# Pair energies and the Bohm–Pines cutoff

**On the model.** Take $N$ spin-unpolarised electrons in a volume $V$, with density $n=N/V$, at zero temperature. They occupy one parabolic band of mass $m^*$ on a uniform neutralising background whose dielectric constant $K$ is independent of frequency and wave vector. The interaction is $U_q=4\pi e_*^2/q^2$, with $e_*^2=e^2/(4\pi\epsilon_0K)$. The unit of length is $a^*=\hbar^2/(m^*e_*^2)$, the unit of energy is $\mathrm{Ry}^*=e_*^2/(2a^*)$, and $4\pi(r_sa^*)^3/3=1/n$. Put $\lambda=(9\pi/4)^{1/3}$, $x=q/k_F$, $v_F=\hbar k_F/m^*$ and $\omega_p^2=4\pi ne_*^2/m^*$. Then $k_Fa^*=\lambda/r_s$, and in $\mathrm{Ry}^*$

$$\hbar qv_F=\frac{2\lambda^2x}{r_s^2},\qquad \hbar\omega_p=\frac{2\sqrt3}{r_s^{3/2}},\qquad nU_q=\frac{8\lambda}{3\pi r_sx^2}.$$

**On counting the modes.** Count $\mathbf q$ and $-\mathbf q$ separately and take $0<\beta<2$. Since $n=k_F^3/3\pi^2$, the sum per electron over $q<\beta k_F$ becomes $\frac32\int_0^\beta x^2\,dx$. There are thus $\beta^3/2$ oscillators per electron.

**On the three terms.** In Hartree–Fock theory a wave vector contributes $\frac12nU_q(S_0-1)$ to the energy. The $-1$ removes the self-interaction, and $S_0=3x/4-x^3/16$ is the fraction of the Fermi sphere that a shift by $\mathbf q$ carries outside it. The Bohm–Pines replacement puts the zero-point energy $\hbar\omega_p/2$ in place of $\frac12nU_qS_0$. It leaves the self-interaction term and the kinetic energy of the Fermi sea unchanged. The correlation energy of the mode is the difference,

$$w_q^{\rm BP}=\tfrac12\hbar\omega_p-\tfrac12nU_qS_0. \tag{1}$$

Summing over the modes gives the energy per electron,

$$\varepsilon_{\rm LR}=A\frac{\beta^3}{r_s^{3/2}}-B\frac{\beta^2}{r_s}+D\frac{\beta^4}{r_s}, \tag{2}$$

with $A=\sqrt3/2$ = 0.866, $B=3\lambda/4\pi$ = 0.458 and $D=\lambda/32\pi$ = 0.019. The $B$ and $D$ terms both come from the subtracted Hartree–Fock energy.

**On "small $\beta$".** Without the $D$ term, Eq. (2) has its minimum at

$$\beta_0=\frac{\lambda}{\sqrt3\,\pi}\,r_s^{1/2},\qquad \varepsilon_0=-\frac{3}{16\pi^2},$$

that is, at $\beta_0$ = 0.353 $r_s^{1/2}$ with $\varepsilon_0$ = −0.0190 $\mathrm{Ry}^*$. At this cutoff the $D$ term is proportional to $r_s$ and vanishes at high density. Now measure the wave vector by

$$s=\frac{qv_F}{\omega_p}=\frac{\lambda^2x}{\sqrt{3r_s}}.$$

At $x=\beta_0$ this ratio is $\lambda^3/3\pi=3/4$. Raising the density shrinks $\beta_0$ but leaves $s$ at the cutoff unchanged.

**Where the assumption enters.** Adopt the random-phase approximation (RPA) as the premise for everything below. Its ring sum gives the correlation energy of a mode as

$$w_q=\frac{\hbar}{2\pi}\int_0^\infty\big[\ln(1+Q)-Q\big]\,d\omega,\qquad Q=\frac{U_q}{V}\sum_j\frac{2\Delta_j}{\Delta_j^2+\hbar^2\omega^2}. \tag{3}$$

Here $\omega$ runs along the imaginary frequency axis, and $j$ labels the $NS_0$ electron–hole pairs of momentum $\hbar\mathbf q$, with energies $\Delta_j>0$. Every pair contributes the same amount to $\int Q\,d\omega$, so the term $-Q$ gives $-\frac12nU_qS_0$, the second term of Eq. (1).

Inside the logarithm, drop $\Delta_j^2$ from the denominators. The f-sum rule, $\sum_j\Delta_j=N\hbar^2q^2/2m^*$, then turns $Q$ into $\omega_p^2/\omega^2$, and

$$\frac{\hbar}{2\pi}\int_0^\infty\ln\!\Big(1+\frac{\omega_p^2}{\omega^2}\Big)d\omega=\tfrac12\hbar\omega_p .$$

Equation (1) is therefore the ring sum under one assumption: *in the logarithm, the pair energies may be dropped beside $\hbar\omega$.* The integral starts at $\omega=0$, so for every $q$ part of its range violates this assumption.

**Putting the pair energies back.** Let $r_s\to0$ at fixed $s$, so that $x\to0$. The pairs then lie at the Fermi surface and have $\Delta=\hbar qv_F\mu$, where $\mu$, between 0 and 1, is the cosine of the angle between the electron's velocity and $\mathbf q$. Their number is proportional to $\mu\,d\mu$, and the f-sum rule fixes the normalisation. With $u=\omega/qv_F$,

$$Q=\frac{g(u)}{s^2u^2},\qquad g(u)=\int_0^1\frac{3\mu^2u^2}{u^2+\mu^2}\,d\mu=3u^2\Big(1-u\arctan\frac1u\Big). \tag{4}$$

The assumption amounts to $g=1$. By Eq. (4), $0<g<1$, with $g\simeq3u^2$ at small $u$ and $g\simeq1-3/(5u^2)$ at large $u$. Subtracting Eq. (1) from Eq. (3) cancels the Hartree–Fock term and leaves

$$w_q-w_q^{\rm BP}=-\frac{\hbar qv_F}{2\pi}J(s),\qquad J(s)=\int_0^\infty\ln\frac{1+s^2u^2}{g+s^2u^2}\,du. \tag{5}$$

**The first correction.** The integrand of $J$ is positive and grows as $s$ decreases. By monotone convergence, $J$ tends for $s\to0$ to

$$C=-\int_0^\infty\ln g(u)\,du .$$

The two limiting forms of $g$ make this integral finite, and quadrature gives $C$ = 2.23. Each mode is lowered by $C\hbar qv_F/2\pi$, and the sum over the modes is

$$\delta\varepsilon_1=-\frac{3C\lambda^2}{8\pi}\,\frac{\beta^4}{r_s^2}. \tag{6}$$

The coefficient $3C\lambda^2/8\pi$ is 0.981. This term has the same power of $\beta$ as the $D$ term kept in Eq. (2), the opposite sign, and $12C\lambda/r_s$ times its magnitude.

**A bound on the remainder.** With $h(u)=u^2(1/g-1)$,

$$C-J(s)=\int_0^\infty\ln\!\Big[1+\frac{s^2h(u)}{1+s^2u^2}\Big]du .$$

Under the weight $3\mu^2$ the mean of $\mu^2$ is $3/5$. Jensen's inequality applied to Eq. (4) gives $g\ge u^2/(u^2+3/5)$, so $0<h\le3/5$. Together with $\ln(1+y)\le y$ this yields

$$0<C-J(s)\le\frac{3\pi s}{10}.$$

For $s\to0$ the integral is collected at $u\sim1/s$, where $h\to3/5$, so the upper bound is also the leading term. It adds $\frac3{20}\hbar\omega_ps^2$ to each mode, and in total

$$\delta\varepsilon_2=\frac{3\sqrt3\,\lambda^4}{100}\,\frac{\beta^5}{r_s^{5/2}}, \tag{7}$$

with coefficient 0.705. In the high-density limit the whole correction lies between $\delta\varepsilon_1$ and $\delta\varepsilon_1+\delta\varepsilon_2$.

**On plasmon dispersion.** Set $\omega^2=-\Omega^2$ in $1+Q=0$ and use the large-$u$ form of $g$. The root is the plasmon, $\Omega=\omega_p(1+3s^2/10+\dots)$. The shift of its zero-point energy is $\frac3{20}\hbar\omega_ps^2$, which is the term behind Eq. (7). Inserting the dispersive plasmon into Eq. (1) would thus produce the second correction and miss the first. The term linear in $q$ contains no $\omega_p$ and is collected at $\omega\sim qv_F$, the frequencies of the pairs.

**What becomes of the optimum.** The derivative of the energy with respect to $\beta$ is $\frac32\beta^2$ times the energy of the mode at the cutoff. A minimum therefore needs a mode energy that changes sign. At high density, with the first correction included,

$$\frac{w_q}{\hbar\omega_p}\simeq-\frac{3}{8s}+\frac12-\frac{Cs}{2\pi}.$$

The first two terms cancel at $s=3/4$, which reproduces $\beta_0$. The three together have no real zero when $C>\pi/3$, and the computed $C$ meets this condition. The unexpanded ring sum has no minimum either: $\ln(1+Q)<Q$ for $Q>0$, so every mode lowers the energy. The minimum at $\beta_0$ is a product of the assumption.

How far from zero does the mode energy stay once the pair energies are put back? The figure shows $w_q/\hbar\omega_p$ against $s$ in the limit $r_s\to0$, in the Bohm–Pines form, with the first correction added, and from the full ring sum of Eq. (5). The Bohm–Pines curve crosses zero at $s=3/4$, where the first correction lowers it by 0.27 $\hbar\omega_p$; the ring sum lies between these two curves, closer to the corrected one at the cutoff, and remains negative throughout.

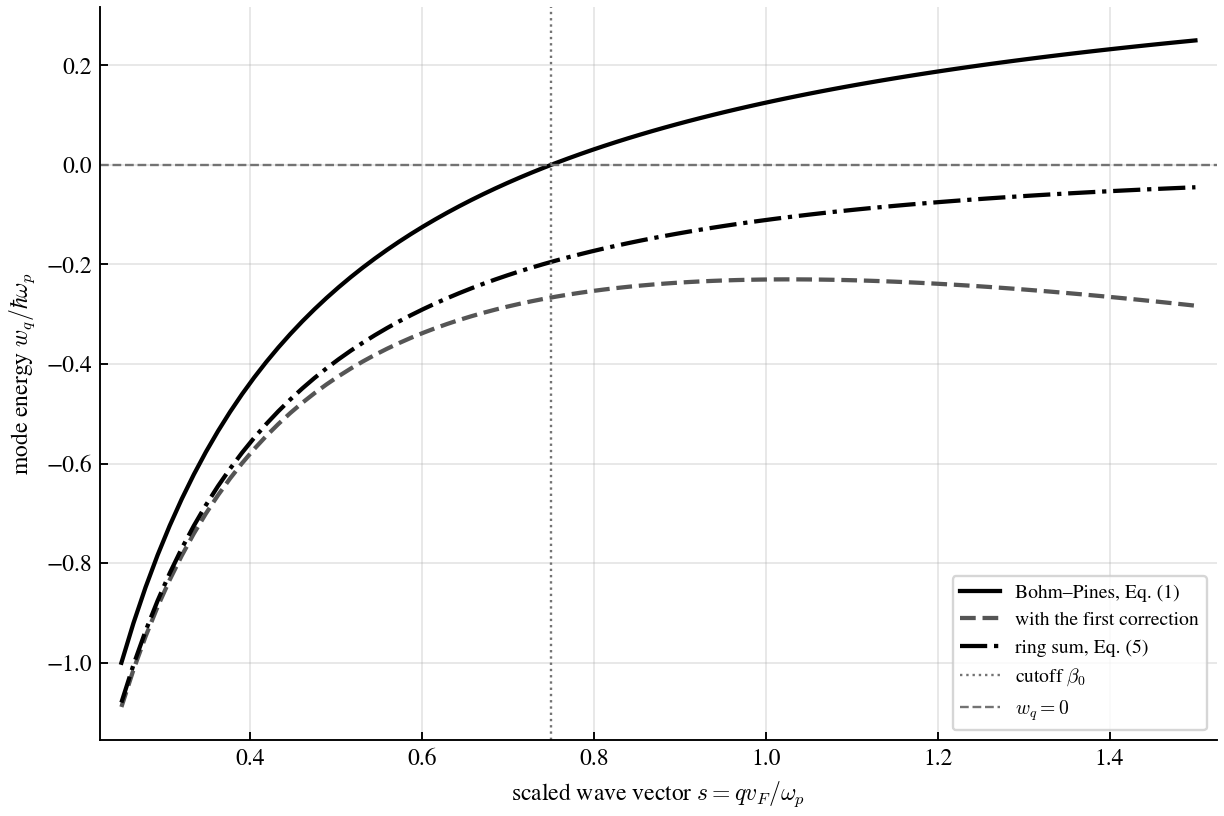

**The size at $\beta_0$.** Inserting $\beta_0$ into Eqs. (6) and (7) gives

$$\frac{\delta\varepsilon_1}{\varepsilon_0}=\frac{9C}{8\pi},\qquad \frac{\delta\varepsilon_2}{\varepsilon_0}=-\frac{81}{400}.$$

The first ratio is 0.80. Neither depends on $r_s$, so high density does not suppress the correction.

**The size in a doped oxide.** As a model of tin-doped indium oxide, take $n$ = 10²¹ cm$^{-3}$, an assumed mass $m^*$ = 0.35 $m_e$ and an assumed dielectric constant $K$ = 4. The numbers that follow belong to this model. It has $a^*$ = 0.605 nm, $\mathrm{Ry}^*$ = 298 meV, $r_s$ = 1.03 and $\beta_0$ = 0.357.

To test the limit $x\to0$ at this density, Eq. (3) can be integrated numerically over $q<\beta_0k_F$ with the pair sum at finite $z=x/2$, which is the Lindhard function:

$$Q=\frac{3}{s^2}\left\{\frac12+\frac{1-z^2+u^2}{8z}\ln\frac{(1+z)^2+u^2}{(1-z)^2+u^2}-\frac u2\Big[\arctan\frac{1+z}{u}+\arctan\frac{1-z}{u}\Big]\right\}. \tag{8}$$

| Quantity at $\beta=\beta_0$ | Energy per electron (meV) |
|---|---|
| $\varepsilon_{\rm LR}$, Eq. (2) | −5.56 |
| $D$ term contained in it | 0.090 |
| $\delta\varepsilon_1$, Eq. (6) | −4.52 |
| $\delta\varepsilon_2$, Eq. (7) | 1.14 |
| $\varepsilon_{\rm LR}+\delta\varepsilon_1+\delta\varepsilon_2$ | −8.94 |
| Ring sum, Eqs. (3) and (8) | −9.11 |

The first correction is 81% of the Bohm–Pines energy and 50 times the magnitude of the $D$ term. Dropping the assumption altogether, within the RPA, changes the energy by −3.54 meV per electron. This change lies between $\delta\varepsilon_1$ and $\delta\varepsilon_1+\delta\varepsilon_2$, and it deepens the model's long-range correlation energy by 64%.